\section*{Shear and breathing modes of an $N$-layer film}

\paragraph{The statement.}
A free film of $N\ge 2$ identical rigid layers, each of mass $M$ per area, with neighbouring layers joined by a force constant $K$ per area, has the interlayer angular frequencies
\begin{equation}\label{eq:result}
\omega_j=2\sqrt{\frac{K}{M}}\,\sin\frac{j\pi}{2N},\qquad j=1,\dots,N-1 .
\end{equation}
The index $j$ rises with frequency. For shear modes, in which the layers slide parallel to the film, $K=K_s$. For breathing modes, in which they move along its normal $z$, $K=K_b$. Line positions are given as wavenumbers $\tilde\nu=\omega/(2\pi c)$, with $c$ the speed of light.

\subsection*{The model}

\paragraph{What ``rigid'' and ``per area'' mean.}
All atoms of a layer share one displacement, so the in-plane wave vector is zero. The $N$ layers enclose $N-1$ gaps. Each gap stores an energy that depends on the relative displacement of its two layers and is expanded to second order about a stable equilibrium. The outer faces carry no force, and there is no damping. Mass and energy are both proportional to the area, which therefore cancels: $K$ is a stress per length, and $K/M$ is a squared frequency.

\paragraph{Why three directions need two constants.}
Let $\Phi$ be the symmetric $3\times3$ matrix of second derivatives of the gap energy per area, and let each gap have a threefold axis along $z$. A rotation by $2\pi/3$ turns the pair $(\Phi_{xz},\Phi_{yz})$ by $2\pi/3$ and the pair $\bigl((\Phi_{xx}-\Phi_{yy})/2,\Phi_{xy}\bigr)$ by $4\pi/3$. Both pairs must stay unchanged, so both vanish, and $\Phi=\mathrm{diag}(K_s,K_s,K_b)$. The three directions thus decouple, and each shear frequency is doubly degenerate. With the same constants in every gap, the energy per area for one direction is
\begin{equation}\label{eq:H}
H=\sum_{n=1}^{N}\frac{p_n^2}{2M}+\frac K2\sum_{n=1}^{N-1}(u_{n+1}-u_n)^2 ,
\end{equation}
where $u_n$ is the displacement of layer $n$ and $p_n=M\dot u_n$. Both derivations start here.

\subsection*{First route: standing waves}

\paragraph{The outer layers obey different equations.}
An inner layer is pulled by two gaps, so that
\begin{equation}\label{eq:newton}
M\ddot u_n=K(u_{n+1}-2u_n+u_{n-1}).
\end{equation}
An outer layer is pulled by one: $M\ddot u_1=K(u_2-u_1)$ and $M\ddot u_N=K(u_{N-1}-u_N)$. Introduce two fictitious layers that copy their neighbours,
\begin{equation}\label{eq:ends}
u_0=u_1,\qquad u_{N+1}=u_N .
\end{equation}
The added gaps are unstretched and exert no force. Equation \eqref{eq:newton} then holds for $n=1,\dots,N$, and the free faces are described by \eqref{eq:ends}.

\paragraph{The interior fixes the dispersion.}
Try $u_n=\cos(n\theta+\varphi)\cos\omega t$, with $\theta$ the phase advance per layer. The identity $\cos(x+\theta)+\cos(x-\theta)=2\cos x\cos\theta$ reduces \eqref{eq:newton} to
\begin{equation}\label{eq:disp}
\frac{M\omega^2}{K}=2(1-\cos\theta)=4\sin^2\frac\theta2 .
\end{equation}
This relation contains neither $N$ nor $\varphi$.

\paragraph{The faces fix the phases.}
The lower face requires $\cos\varphi=\cos(\theta+\varphi)$, which is met by $\varphi=-\theta/2$. The pattern is then $\cos[(n-\tfrac12)\theta]$, and the upper face requires
\begin{equation}\label{eq:quant}
\cos[(N+\tfrac12)\theta]-\cos[(N-\tfrac12)\theta]=-2\sin N\theta\,\sin\frac\theta2=0 .
\end{equation}
Hence $\theta_j=j\pi/N$ with integer $j$, and \eqref{eq:disp} gives the frequencies \eqref{eq:result}. The pattern is mirror symmetric about $n=\tfrac12$ and about $n=N+\tfrac12$. These planes lie $N$ spacings apart, which is why the denominator contains $N$ although the film has $N-1$ gaps.

\paragraph{Why the list stops at $N-1$.}
The value $j=0$ is a uniform translation with zero frequency. The value $j=N$ gives $\cos[(n-\tfrac12)\pi]=0$ on every layer and is no motion at all. For $j=0,\dots,N-1$ the first component, $\cos(j\pi/2N)$, is nonzero, and the frequencies are distinct because the sine increases between $0$ and $\pi/2$. These patterns are therefore $N$ eigenvectors of the real symmetric $N\times N$ force matrix with distinct eigenvalues. They are orthogonal and form a basis, so the trial form has missed no mode. The three directions together have $2(N-1)$ shear modes, $N-1$ breathing modes and three translations, $3N$ in all.

\paragraph{The shapes come with the frequencies.}
For $1\le j\le N-1$, the sum $\sum_{n=1}^N\cos[(2n-1)\theta_j]=\sin(2N\theta_j)/(2\sin\theta_j)$ vanishes, so the squares of the pattern add up to $N/2$. The normalised mode and its stretch across gap $n$ are
\begin{equation}\label{eq:shape}
\begin{aligned}
e_n^{(j)}&=\sqrt{\frac2N}\,\cos[(n-\tfrac12)\theta_j],\\
e_{n+1}^{(j)}-e_n^{(j)}&=-2\sqrt{\frac2N}\,\sin\frac{\theta_j}{2}\,\sin n\theta_j .
\end{aligned}
\end{equation}
In the lowest mode all gaps stretch with the same sign. In the highest, $\sin n\theta_{N-1}=(-1)^{n+1}\sin(n\pi/N)$, and the sign alternates from gap to gap.

\subsection*{Second route: factorising the secular polynomial}

\paragraph{The translation is removed first.}
Return to \eqref{eq:H} and take as coordinates the centre of mass $X=N^{-1}\sum_n u_n$ and the stretches $s_n=u_{n+1}-u_n$, for $n=1,\dots,N-1$. Their conjugate momenta $P$ and $\eta_n$ follow from the condition $\sum_n p_n\,du_n=P\,dX+\sum_n\eta_n\,ds_n$, which makes the change of variables canonical. Comparing the coefficients of $du_n$ gives
\begin{equation}
p_n=\frac PN+\eta_{n-1}-\eta_n,\qquad \eta_0=\eta_N=0 .
\end{equation}
In $\sum_n p_n^2$ the terms linear in $P$ telescope to zero, and
\begin{equation}\label{eq:Hgap}
H=\frac{P^2}{2NM}+\frac{1}{2M}\,\eta^{T}G\,\eta+\frac{K}{2}\,s^{T}s .
\end{equation}
The matrix $G$ has $N-1$ rows, with $2$ on the diagonal, $-1$ next to it and zeros elsewhere.

\paragraph{Why no end correction appears.}
Each gap, the outermost included, is bounded by two moving layers, so all diagonal elements of $G$ are equal. The coupling now sits in the kinetic energy, because adjacent gaps share a layer. Hamilton's equations give $\dot P=0$, $\dot s=G\eta/M$ and $\dot\eta=-Ks$, hence $\ddot s=-(K/M)Gs$. A motion of frequency $\omega$ exists when $\lambda=M\omega^2/K$ is an eigenvalue of $G$.

\paragraph{One more gap, one more step.}
Let $\Delta_m(\lambda)$ be the determinant of $G-\lambda\mathbf 1$ for a film with $m$ gaps. Expansion along the last row gives
\begin{equation}\label{eq:rec}
\Delta_m=(2-\lambda)\Delta_{m-1}-\Delta_{m-2},\qquad \Delta_0=1,\quad\Delta_1=2-\lambda .
\end{equation}
Multiply by $t^m$ and sum over $m\ge2$. The formal power series $F(t)=\sum_{m\ge0}\Delta_mt^m$ then obeys $F-1-(2-\lambda)t=(2-\lambda)t(F-1)-t^2F$, so that
\begin{equation}\label{eq:gen}
F(t)=\frac{1}{1-(2-\lambda)t+t^2}=\frac{1}{(1-\zeta t)(1-t/\zeta)},\qquad \zeta+\frac1\zeta=2-\lambda .
\end{equation}
Every $\lambda$ has such a nonzero complex $\zeta$, so this substitution restricts nothing. Multiplying the two geometric series and collecting $t^{N-1}$ gives
\begin{equation}\label{eq:poly}
\Delta_{N-1}=\sum_{k=0}^{N-1}\zeta^{\,N-1-2k}=\zeta^{-(N-1)}\bigl(1+\zeta^2+\dots+\zeta^{2N-2}\bigr).
\end{equation}

\paragraph{Where the sine comes from.}
The bracket is the monic polynomial $(\zeta^{2N}-1)/(\zeta^2-1)$. Its zeros are the $2N$-th roots of unity other than $\pm1$, which form the $N-1$ conjugate pairs $e^{\pm ij\pi/N}$. Each pair takes one factor $1/\zeta$ from the prefactor:
\begin{equation}
\frac{(\zeta-e^{ij\pi/N})(\zeta-e^{-ij\pi/N})}{\zeta}=\zeta+\frac1\zeta-2\cos\frac{j\pi}{N}=4\sin^2\frac{j\pi}{2N}-\lambda .
\end{equation}
The auxiliary variable has disappeared, leaving
\begin{equation}\label{eq:factor}
\Delta_{N-1}(\lambda)=\prod_{j=1}^{N-1}\Bigl(4\sin^2\frac{j\pi}{2N}-\lambda\Bigr).
\end{equation}
With $\omega^2=K\lambda/M$, its zeros are the frequencies \eqref{eq:result}. The polynomial has degree $N-1$ and is fully factorised, so the list is complete and each root is simple.

\paragraph{Two sum rules.}
The trace of $G$ is $2(N-1)$. Its determinant is $N$, as \eqref{eq:poly} shows at $\lambda=0$, where $\zeta=1$. Therefore
\begin{equation}
\sum_{j=1}^{N-1}\omega_j^2=2(N-1)\frac KM,\qquad \prod_{j=1}^{N-1}\omega_j^2=N\Bigl(\frac KM\Bigr)^{N-1}.
\end{equation}

\subsection*{What each route assumes}

\paragraph{The shared premises.}
Both routes rest on \eqref{eq:H}: rigid layers, zero in-plane wave vector, a harmonic energy, coupling between nearest neighbours, equal masses, equal force constants, free faces and no damping. The threefold axis supplies the separation into shear and breathing. These premises are the range of validity of \eqref{eq:result}. Since they are shared, the agreement of the routes checks the algebra and leaves the premises untested.

\paragraph{The first route needs uniformity from its first step.}
A single $\theta$ serves all layers because \eqref{eq:newton} has the same coefficients for every $n$. The route also assumes a trial form, and so needs the counting argument. It makes no use of the conservation of total momentum, and it therefore extends to a supported film. Tie layer $1$ to an immobile substrate by the same constant $K$, so that $u_0=0$. The pattern becomes $\sin n\theta$, the free upper face requires $\cos[(N+\tfrac12)\theta]=0$, and
\begin{equation}\label{eq:support}
\omega_j^{\rm sup}=2\sqrt{\frac KM}\,\sin\frac{(2j-1)\pi}{2(2N+1)},\qquad j=1,\dots,N .
\end{equation}
These are the odd-numbered frequencies of a free film of $2N+1$ layers. A layer count drawn from the lowest frequency thus depends on the premise about the faces.

\paragraph{The second route needs free translation from its first step.}
The coordinate $X$ drops out of \eqref{eq:Hgap} because the energy depends on differences of displacements, a property that a substrate spring removes. No mode shape is assumed, and uniformity can be postponed. For masses $M_n$ and gap constants $K_n$, with $X$ the mass-weighted mean, the dynamical matrix of the stretches is still tridiagonal. Its row $n$ has the elements $-K_{n-1}/M_n$, $K_n(1/M_n+1/M_{n+1})$ and $-K_{n+1}/M_{n+1}$. Its secular determinants obey
\begin{equation}\label{eq:general}
D_m=\Bigl[K_m\Bigl(\frac1{M_m}+\frac1{M_{m+1}}\Bigr)-\omega^2\Bigr]D_{m-1}-\frac{K_{m-1}K_m}{M_m^2}\,D_{m-2},
\end{equation}
with $D_0=1$ and the last term absent for $m=1$. Equal masses and constants enter when the recurrence is summed to \eqref{eq:gen}.

\subsection*{From frequencies to a layer count}

\paragraph{The factor $2$ of the bilayer.}
For two layers, \eqref{eq:general} gives $\omega^2=K_1(1/M_1+1/M_2)$. Equal layers move in opposite directions with the reduced mass $M/2$ per area, so
\begin{equation}\label{eq:bi}
\omega_{\rm bi}=\sqrt{\frac{K}{M/2}},\qquad K=2\pi^2c^2M\tilde\nu_{\rm bi}^2 ,
\end{equation}
in agreement with \eqref{eq:result} for $N=2$. With $M$ known, the bilayer shear line fixes $K_s$.

\paragraph{A Raman line needs a further premise.}
Let $\chi$ be an in-plane component of the polarisability per area, and take its change to be $\delta\chi=\sum_n b_ns_n$, with $b_n$ nonzero and fixed by the two layers that bound gap $n$. Mode $j$ gives a first-order Raman line when its amplitude $A_j=\sum_n b_n\bigl(e_{n+1}^{(j)}-e_n^{(j)}\bigr)$ is nonzero. If each gap is a translated copy of the one below, then $b_n=b$. Suppose instead that reflection in the plane of each inner layer exchanges its two gaps, as in an ABA sequence of flat layers. This reflection leaves $\chi$ unchanged and sends $s_n$ to $-s_{n-1}$ for shear and to $+s_{n-1}$ for breathing. Then $b_n=(-1)^nb$ for shear and $b_n=b$ for breathing.

\paragraph{Which modes appear.}
The imaginary part of a geometric series gives $\sum_{n=1}^{N-1}\sin n\theta_j=\tfrac12[1-(-1)^j]\cot(\theta_j/2)$. Together with \eqref{eq:shape} and $(-1)^n\sin n\theta_j=-\sin n\theta_{N-j}$, this yields
\begin{equation}\label{eq:raman}
A_j=b\sqrt{\frac2N}\times
\begin{cases}
-[1-(-1)^j]\cos\dfrac{\theta_j}{2}, & b_n=b,\\
[1-(-1)^{N-j}]\sin\dfrac{\theta_j}{2}\tan\dfrac{\theta_j}{2}, & b_n=(-1)^nb .
\end{cases}
\end{equation}
Equal coefficients select odd $j$, with the largest $|A_j|$ at $j=1$. Alternating coefficients select odd $N-j$, with the largest at $j=N-1$. In either case $\lfloor N/2\rfloor$ frequencies appear for each kind of mode, so the number of lines does not distinguish a bilayer from a trilayer.

\paragraph{The positions do the counting.}
Assume that $K$ and $M$ are the same for films of every thickness. Division by the bilayer frequency then removes both:
\begin{equation}\label{eq:ratio}
\frac{\omega_1}{\omega_{\rm bi}}=\sqrt2\,\sin\frac{\pi}{2N},\qquad
\frac{\omega_{N-1}}{\omega_{\rm bi}}=\sqrt2\,\cos\frac{\pi}{2N}.
\end{equation}
The first ratio falls strictly towards zero as $N$ grows, and the second rises strictly towards $\sqrt2$. Either determines $N$ once the branch is identified. Expanding for large $N$, one added layer lowers the lowest frequency by $\pi\sqrt{K/M}/N^2$ and raises the highest by $\pi^2\sqrt{K/M}/(2N^3)$, to leading order.

\subsection*{A graphene-like model channel}

\paragraph{The bilayer.}
Take flat honeycomb layers with two carbon atoms of mass $m$ per cell, where $m$ is 12 amu. The lattice constant $a$ is assumed to be 0.25 nm, and the force constants are assumed to be 10 GPa/nm for $K_s$ and 100 GPa/nm for $K_b$. All the following values belong to this model. The cell area is $\sqrt3a^2/2$, so $M=(4/\sqrt3)(m/a^2)$ is 443 amu/nm$^2$. Equation \eqref{eq:bi} puts the degenerate shear pair of the bilayer at 27.7 cm$^{-1}$ and its breathing mode at 87.5 cm$^{-1}$. On the substrate of \eqref{eq:support}, the same bilayer has shear modes at 12.1 and 31.7 cm$^{-1}$.

\paragraph{Thicker free films.}
Equation \eqref{eq:result} gives the following wavenumbers, in cm$^{-1}$. For ABA stacking, the last two columns are the modes with the largest amplitudes in \eqref{eq:raman}.

\begin{center}
\begin{tabular}{cccc}
$N$ & lowest shear & highest shear & lowest breathing\\
\hline
2 & 27.7 & 27.7 & 87.5\\
3 & 19.6 & 33.9 & 61.9\\
4 & 15.0 & 36.2 & 47.4\\
5 & 12.1 & 37.2 & 38.2\\
6 & 10.1 & 37.8 & 32.0\\
7 & 8.7 & 38.1 & 27.5
\end{tabular}
\end{center}

\paragraph{Reading a line.}
Suppose that the highest shear line of a free model film lies at 36.2 cm$^{-1}$. Inverting \eqref{eq:ratio} as $N=\pi/\bigl[2\arccos\bigl(\tilde\nu/(\sqrt2\,\tilde\nu_{\rm bi})\bigr)\bigr]$ gives 4.03, which identifies four layers. Let the smallest detectable shift be 0.5 cm$^{-1}$. The highest shear line moves by 0.58 cm$^{-1}$ from five to six layers, which is detectable, and by 0.35 cm$^{-1}$ from six to seven, which is not. The lowest breathing line moves by 4.5 cm$^{-1}$ from six to seven layers and separates these two films.

The highest shear line flattens towards $\sqrt2\,\tilde\nu_{\rm bi}$, here 39.1 cm$^{-1}$, while the lowest shear and breathing lines keep falling, roughly as $1/N$, and so count thicker films better. The curves show \eqref{eq:ratio} for free model films with $K_s$ at 10 GPa/nm and $K_b$ at 100 GPa/nm, drawn for continuous $N$ although only integers describe a film. The lowest breathing line crosses the highest shear line near five layers, where position alone hardly tells the two branches apart.

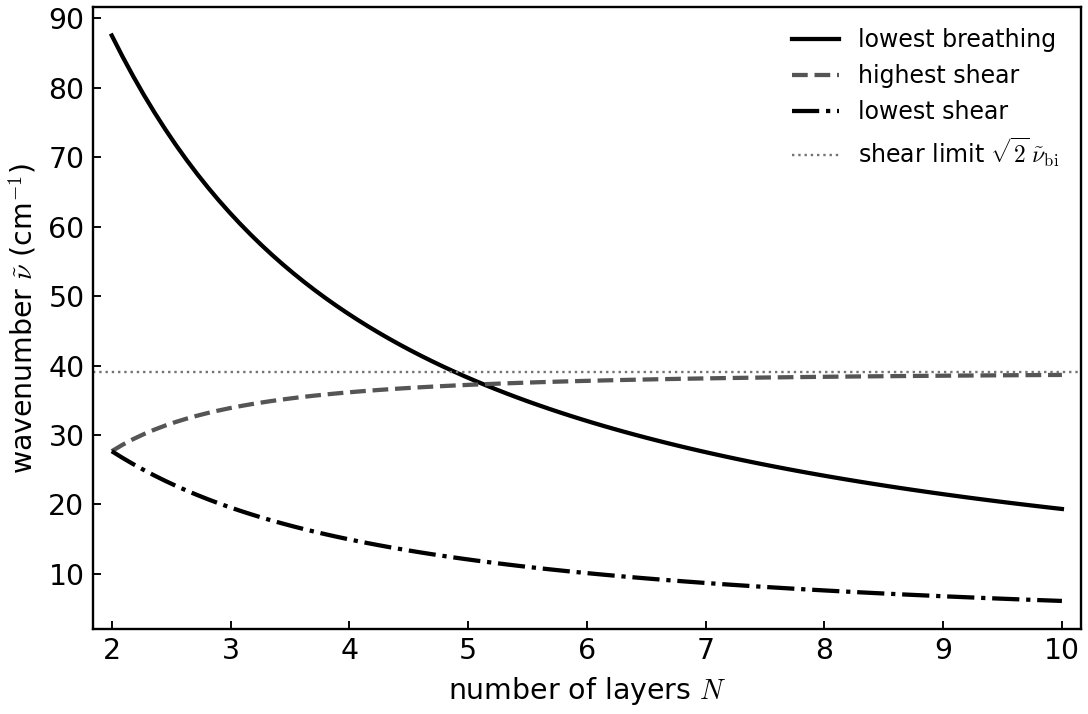

